\section{Depletion of the wall around a cylindrical macropore}

\subsection{Result and conventions}

A straight pore of circular cross-section and radius $r$ runs through n-type silicon with a uniform density $N$ of ionised donors. SI units are used, $q>0$ is the elementary charge, $\varepsilon$ is the absolute permittivity of the silicon, and $\rho$ is the distance from the pore axis. The pore surface is an equipotential. The band bending $V>0$ is the electrostatic potential of the neutral silicon far from the pore minus that of the pore surface. The pore is taken as infinitely long, so the problem is two-dimensional, and charges and energies are counted per unit length of pore.

The silicon is depleted of electrons for $r<\rho<R$, where $R$ is the root of
\begin{equation}
V=\frac{qN}{4\varepsilon}\left[2R^2\ln\frac{R}{r}-R^2+r^2\right].
\label{eq:result}
\end{equation}
Two equal pores at the same band bending, with their axes a distance $a>2r$ apart, are separated by a wall whose thinnest part lies on the line joining the axes and has thickness $a-2r$. No neutral stretch remains on this line if
\begin{equation}
a\le 2R ,
\label{eq:pitch}
\end{equation}
and a neutral stretch of length $a-2R$ remains if $a>2R$. Both statements are derived twice below, first from the field equation and then from an energy minimum.

\subsection{First derivation: integration of the field equation}

\paragraph{One pore.} The depleted region carries the charge density $qN$, and the silicon beyond $\rho=R$ is neutral and free of field. For a potential $\phi(\rho)$, Poisson's equation in the depleted region is
\begin{equation}
\frac{1}{\rho}\frac{d}{d\rho}\left(\rho\frac{d\phi}{d\rho}\right)=-\frac{qN}{\varepsilon}.
\label{eq:poisson}
\end{equation}
There is no sheet of charge at the depletion edge, so the field is continuous there and $d\phi/d\rho=0$ at $\rho=R$. Multiplication of Eq.~\eqref{eq:poisson} by $\rho$ and integration from $\rho$ to $R$ give
\begin{equation}
\frac{d\phi}{d\rho}=\frac{qN}{2\varepsilon}\,\frac{R^2-\rho^2}{\rho}.
\label{eq:slope}
\end{equation}
The slope is positive inside the depleted region, so the potential rises from the pore surface to the edge. A second integration, from $r$ to $R$, yields the band bending:
\begin{equation}
V=\frac{qN}{2\varepsilon}\int_r^R\left(\frac{R^2}{\rho}-\rho\right)d\rho
=\frac{qN}{2\varepsilon}\left[R^2\ln\frac{R}{r}-\frac{R^2-r^2}{2}\right].
\end{equation}
Taking the factor $1/2$ out of the bracket gives Eq.~\eqref{eq:result}. The derivative of its right-hand side with respect to $R$ is $(qN/\varepsilon)R\ln(R/r)$, which is positive for $R>r$. The right-hand side therefore increases from zero at $R=r$ without bound, and each $V>0$ belongs to one value of $R$.

\paragraph{Two pores.} Let $u$ be the potential of the distant neutral silicon minus the local potential. The depletion conditions for any set of pores are
\begin{equation}
u\ge 0,\qquad
\nabla^2u=\frac{qN}{\varepsilon}\ \text{where } u>0,\qquad
\nabla^2u=0\ \text{where the silicon is neutral},
\label{eq:conditions}
\end{equation}
with $u=V$ on each pore surface, $u=0$ in neutral silicon, and a continuous gradient at the depletion edges. The depleted region is bounded. It follows that $\nabla^2u\le qN/\varepsilon$ on both sides of every edge.

Two solutions can be compared by the maximum principle. Let $u_1$ and $u_2$ satisfy these conditions, and let $D$ be the region where $u_1>u_2$. There $u_1>0$, so
\begin{equation}
\nabla^2(u_1-u_2)=\frac{qN}{\varepsilon}-\nabla^2u_2\ge 0 .
\end{equation}
A function with a non-negative Laplacian in a bounded region takes its largest value on the boundary. If $u_1\le u_2$ on the pore surfaces, then $u_1-u_2\le0$ on the boundary of $D$, which contradicts $u_1>u_2$ inside. Hence $D$ is empty and $u_1\le u_2$ everywhere. For two solutions with the same pores the argument holds in both directions, so the solution is unique.

Let $v_1$ and $v_2$ be the single-pore solutions around the two axes, each continued by zero beyond its radius $R$. For $a\ge2R$ their depleted rings do not overlap, and each ring ends before it reaches the other pore. The sum $v_1+v_2$ then satisfies all the conditions and is the solution. On the line between the axes, neutral silicon begins at distance $R$ from each axis, which leaves the length $a-2R$. At $a=2R$ the two edges touch at the midpoint.

For $a<2R$, let $u$ be the two-pore solution and compare it with $v_1$ in the silicon outside both pores. On the first pore surface $u=v_1=V$. On the second, $u=V\ge v_1$, because $v_1$ nowhere exceeds $V$. The comparison gives $u\ge v_1$, and by symmetry $u\ge v_2$. Each point of the wall on the line between the axes lies at most $a/2<R$ from one axis, where the corresponding single-pore function is positive. Thus $u>0$ along the whole thickness of the wall, and this part of it is fully depleted. This proves Eq.~\eqref{eq:pitch}.

\subsection{Second derivation: minimum of the energy}

\paragraph{One pore.} Here neither a depletion edge nor a vanishing field is presupposed. Let $n(\rho)\ge0$ be the electron density and $c(\rho)=N-n(\rho)$, so that the charge density is $qc$ with $c\le N$. The electrons may rearrange themselves and may pass through a source to the pore surface, which carries the countercharge. Transfer of a positive charge from the pore surface to the silicon draws the energy $V$ per unit charge from the source; the contact potential difference is included in $V$. The thermal and kinetic energies of the electrons are omitted.

A thin cylindrical shell of radius $\rho'$ and charge $\lambda$ per unit length, with its countercharge $-\lambda$ on the pore surface, forms a coaxial capacitor. The potential it produces at $\rho$, relative to the pore surface, is $\lambda\,G(\rho,\rho')$ with
\begin{equation}
G(\rho,\rho')=\frac{1}{2\pi\varepsilon}\ln\frac{\min(\rho,\rho')}{r}.
\end{equation}
The shell between $\rho$ and $\rho+d\rho$ has the charge $d\lambda=2\pi qc\rho\,d\rho$. For charge distributions of bounded extent, the energy of silicon, pore surface and source is
\begin{equation}
\Omega=\frac12\iint G(\rho,\rho')\,d\lambda\,d\lambda'-V\int d\lambda .
\label{eq:omega}
\end{equation}
A change $\delta\lambda$ of the charge changes this energy by
\begin{equation}
\Delta\Omega=\int\left[\psi(\rho)-V\right]d(\delta\lambda)
+\frac12\iint G\,d(\delta\lambda)\,d(\delta\lambda'),
\qquad \psi(\rho)=\int G(\rho,\rho')\,d\lambda' .
\label{eq:variation}
\end{equation}
The double integral is the field energy of the charge $\delta\lambda$ with its countercharge, and is therefore non-negative.

Take as a candidate $c=N$ for $r<\rho<R$ and $c=0$ beyond. For $\rho<R$, summation over the shells gives
\begin{equation}
\psi(\rho)=\frac{qN}{\varepsilon}\left[\int_r^{\rho}\rho'\ln\frac{\rho'}{r}\,d\rho'
+\ln\frac{\rho}{r}\int_{\rho}^{R}\rho'\,d\rho'\right].
\label{eq:psi}
\end{equation}
In the derivative with respect to $\rho$ the two terms from the integration limits cancel. What remains is $(qN/\varepsilon\rho)\int_\rho^R\rho'\,d\rho'$, which is positive, so $\psi$ increases up to $\rho=R$. Beyond $R$ every charged shell lies inside $\rho$, and $\psi$ keeps the value $\psi(R)$.

Now choose $R$ such that $\psi(R)=V$. For $\rho<R$ the factor $\psi-V$ in Eq.~\eqref{eq:variation} is negative, while the charge is already at its upper limit and can be changed downwards alone. The contribution is non-negative. For $\rho\ge R$ the factor is zero. Both terms of $\Delta\Omega$ are then non-negative for every permitted change, so the candidate is the minimum. The edge condition $\psi(R)=V$ reads
\begin{equation}
V=\frac{qN}{\varepsilon}\int_r^R\rho\ln\frac{\rho}{r}\,d\rho
=\frac{qN}{\varepsilon}\left[\frac{\rho^2}{2}\ln\frac{\rho}{r}-\frac{\rho^2}{4}\right]_{\rho=r}^{\rho=R}.
\label{eq:moment}
\end{equation}
Insertion of the limits gives Eq.~\eqref{eq:result}. The sharp edge and the field-free silicon beyond it are outcomes of the minimisation.

\paragraph{Two pores.} Let $\psi$ again be the potential relative to the pore surfaces, and $u=V-\psi$. Removing electrons of total charge $-\delta$ from a point, with $\delta>0$ small, changes the energy by $-u\,\delta$ to first order. At the minimum no electrons are left where $u>0$. A region with $u<0$ cannot exist, because the energy would fall on adding electrons there, and $n$ has no upper limit. Thus $u\ge0$, and $n=0$ wherever $u>0$.

These properties make $u$ the minimiser of a second functional. For functions $w\ge0$ that equal $V$ on the pore surfaces and vanish far away, define
\begin{equation}
J[w]=\int\left(\frac{\varepsilon}{2}|\nabla w|^2+qNw\right)dA .
\end{equation}
Since $\varepsilon\nabla^2u=q(N-n)$, integration by parts gives
\begin{equation}
J[w]-J[u]=\frac{\varepsilon}{2}\int|\nabla(w-u)|^2dA+\int qn\,(w-u)\,dA .
\label{eq:J}
\end{equation}
Where $n>0$, $u=0$ and $w-u=w\ge0$. The difference is non-negative, and it is positive unless $w=u$.

Let $v_1$ be the corresponding function for the first pore alone. Continue $u$ into the second pore by the constant $V$, and integrate $J$ over the whole area outside the first pore. This adds the same constant to every two-pore energy. The function $\min(u,v_1)$ is a permitted function of the single-pore problem, and $\max(u,v_1)$ is one of the two-pore problem, because $v_1\le V$. At each point the two functions merely exchange $u$ and $v_1$, so
\begin{equation}
J[\min(u,v_1)]+J[\max(u,v_1)]=J[u]+J[v_1].
\end{equation}
Neither term on the left can be below the minimum of its own problem, so both equal their minima. Uniqueness of the minimiser gives $\min(u,v_1)=v_1$, that is, $u\ge v_1$. The same holds for the second pore. If $a<2R$, every point of the wall on the line between the axes lies within $R$ of an axis, so $u>0$ and $n=0$ there.

If $a\ge2R$, the two single-pore charge distributions do not overlap, and neither produces a field outside its own ring. Their sum has $u\ge0$, and $n=0$ where $u>0$. By Eq.~\eqref{eq:J} it is the minimiser, with the neutral length $a-2R$ between the edges. Equation~\eqref{eq:pitch} follows again.

\subsection{Large pores and the planar width}

Let $w=R-r$ be the depletion width at the pore and
\begin{equation}
W_0=\sqrt{\frac{2\varepsilon V}{qN}}
\end{equation}
the width at a plane surface with the same $V$ and $N$. With $x=w/r$, Eq.~\eqref{eq:result} becomes
\begin{equation}
\frac{2W_0^2}{r^2}=F(x)=2(1+x)^2\ln(1+x)-(1+x)^2+1,
\label{eq:scaled}
\end{equation}
and $F'(x)=4(1+x)\ln(1+x)$. The function $(1+x)\ln(1+x)$ starts at zero with slope one, and its second derivative $1/(1+x)$ lies between zero and one for $x>0$. It therefore lies between $x$ and $x+x^2/2$. Integration of $F'$ from zero gives
\begin{equation}
w^2<W_0^2<w^2\left(1+\frac{w}{3r}\right).
\end{equation}
The left inequality states $w<W_0$. The right one, with $\sqrt{1+y}<1+y/2$ for $y>0$, gives $w/W_0>1/(1+w/6r)>1-w/6r$. Together they yield
\begin{equation}
1-\frac{W_0}{6r}<\frac{w}{W_0}<1 .
\label{eq:bounds}
\end{equation}
At fixed $V$ and $N$ the width approaches $W_0$ from below as $r$ grows. Inversion of the power series of $F$ gives the approach to second order,
\begin{equation}
\frac{w}{W_0}=1-\frac{W_0}{6r}+\frac{W_0^2}{9r^2}+\dots
\end{equation}

As a numerical case, take a model n-type semiconductor with an assumed relative permittivity of 12, a donor density of 1000 $\mu$m$^{-3}$ and a band bending of 1 V. Its planar width is $W_0=1.152$ $\mu$m. The roots of Eq.~\eqref{eq:scaled} give the following values; the last column is the largest pitch that satisfies Eq.~\eqref{eq:pitch}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ ($\mu$m) & $w$ ($\mu$m) & $w/W_0$ & $1-W_0/6r$ & $2R$ ($\mu$m)\\
\hline
2 & 1.070 & 0.9291 & 0.9040 & 6.140\\
5 & 1.113 & 0.9666 & 0.9616 & 12.23\\
20 & 1.141 & 0.9908 & 0.9904 & 42.28\\
50 & 1.147 & 0.9962 & 0.9962 & 102.29\\
\hline
\end{tabular}
\end{center}

For pores of radius 5 $\mu$m, a pitch of 12 $\mu$m leaves a wall of 2 $\mu$m at its thinnest part, which is fully depleted. At a pitch of 13 $\mu$m a neutral stretch of 0.774 $\mu$m remains.

The exact ratio $w/W_0$ lies above the lower bound $1-W_0/6r$ and below the second-order expansion, and both approximations close in on it as the pore radius grows. The figure shows the three as functions of $r$ at a fixed band bending of 1 V, a donor density of 1000 $\mu$m$^{-3}$ and a relative permittivity of 12, together with the planar limit $w=W_0$.

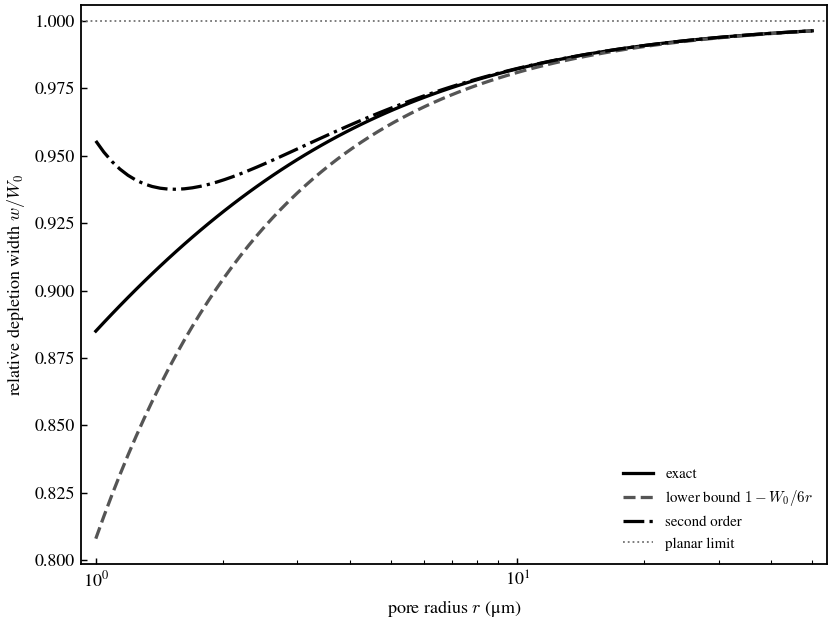

\subsection{What depletion of the thinnest part implies}

Equation~\eqref{eq:pitch} concerns the line between two axes. In a square array with $a=2R$ the depleted disks touch without overlapping, and the neutral area
\begin{equation}
a^2-\pi R^2=(4-\pi)R^2
\end{equation}
remains in each cell. Depletion of the thinnest part is thus compatible with neutral silicon between four pores.

The condition describes the removal of electrons. By Eq.~\eqref{eq:slope} the field in the depleted ring points towards the pore, so it drives a hole to the pore surface. A hole that passes from neutral silicon to a point with $u>0$ lowers its electrostatic energy by $qu$. The depleted wall is therefore no electrostatic barrier to holes, and Eq.~\eqref{eq:pitch} by itself does not protect the wall from them. The supply of holes to the wall is a separate quantity, which the condition does not contain.

\subsection{What each route assumes}

Both routes assume straight, infinitely long circular pores with equipotential surfaces, the same band bending at each pore, uniform donor density and permittivity, complete ionisation, and no charge from holes or from defects in the silicon. Both use linear electrostatics.

The first route assumes the form of the charge: complete depletion up to a sharp edge, neutrality beyond it, and no sheet of charge at the edge. The vanishing field at $R$ is an input, and the band bending follows by two integrations. Its pitch condition rests on the maximum principle.

The second route assumes no edge. Its premises are that the electron density cannot be negative, that electrons can be exchanged with a source at fixed $V$, that their thermal and kinetic energies are omitted, and that the electrons take the arrangement of lowest energy. The sharp edge follows from these premises, and $R$ is fixed by the energy balance for the outermost depleted shell. Its pitch condition rests on the exchange of two trial functions between two minimum problems.